Phosphorus confined to nearly one atomic plane of silicon makes a thin metallic sheet, used for wires and gates in donor-based devices. The gap between its two lowest levels helps decide how many bands carry current. Designing with that gap requires knowing what sets it, because different causes respond differently to doping.

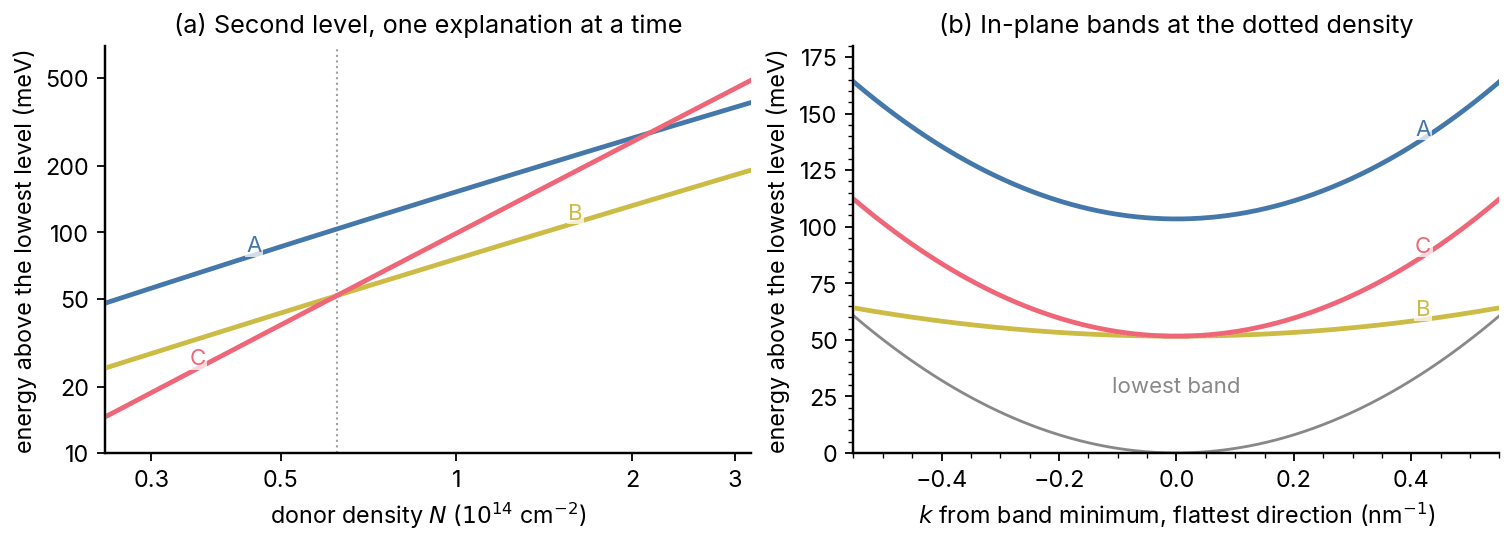

The curves come from a model well with smeared-out donor charge and approximate electron screening, taking one cause at a time. Level A is the next standing wave in the same valleys (conduction-band minima) as the lowest level. B is the first level of the four valleys lying in the plane. C is the upper partner of the lowest level, split by the donor cores.

Suppose spectroscopy on a layer at the dotted density finds a second level exactly where yellow and salmon meet in (a). That excludes A but leaves B and C tied.

Growing a denser layer looks like the obvious tie-breaker, since salmon climbs faster than yellow. But a real layer contains both levels. The cores that split off C also lower the lowest level, so B's gap picks up some of C's faster growth. The two can even change order, so the second level in the new layer need not be the one seen in the first. A safer plan identifies the band itself, using angle-resolved photoemission on the first layer alone.

**Measure the curvature.** In (b), follow the two candidates from their shared minimum to $k=0.4$ nm$^{-1}$: they separate by about 25 meV, so band positions must be known to better than that. In this model the cores shift whole bands without bending them, so the test survives when both causes act. The direction of the cut matters. Each B valley is heavy along one in-plane axis only; across it, B curves just like C, and the test fails.

**Locate the minimum.** Momentum offers a further check. Panel (b) counts $k$ from each band's own minimum, but C's lies at the centre of the surface zone and B's lie away from it.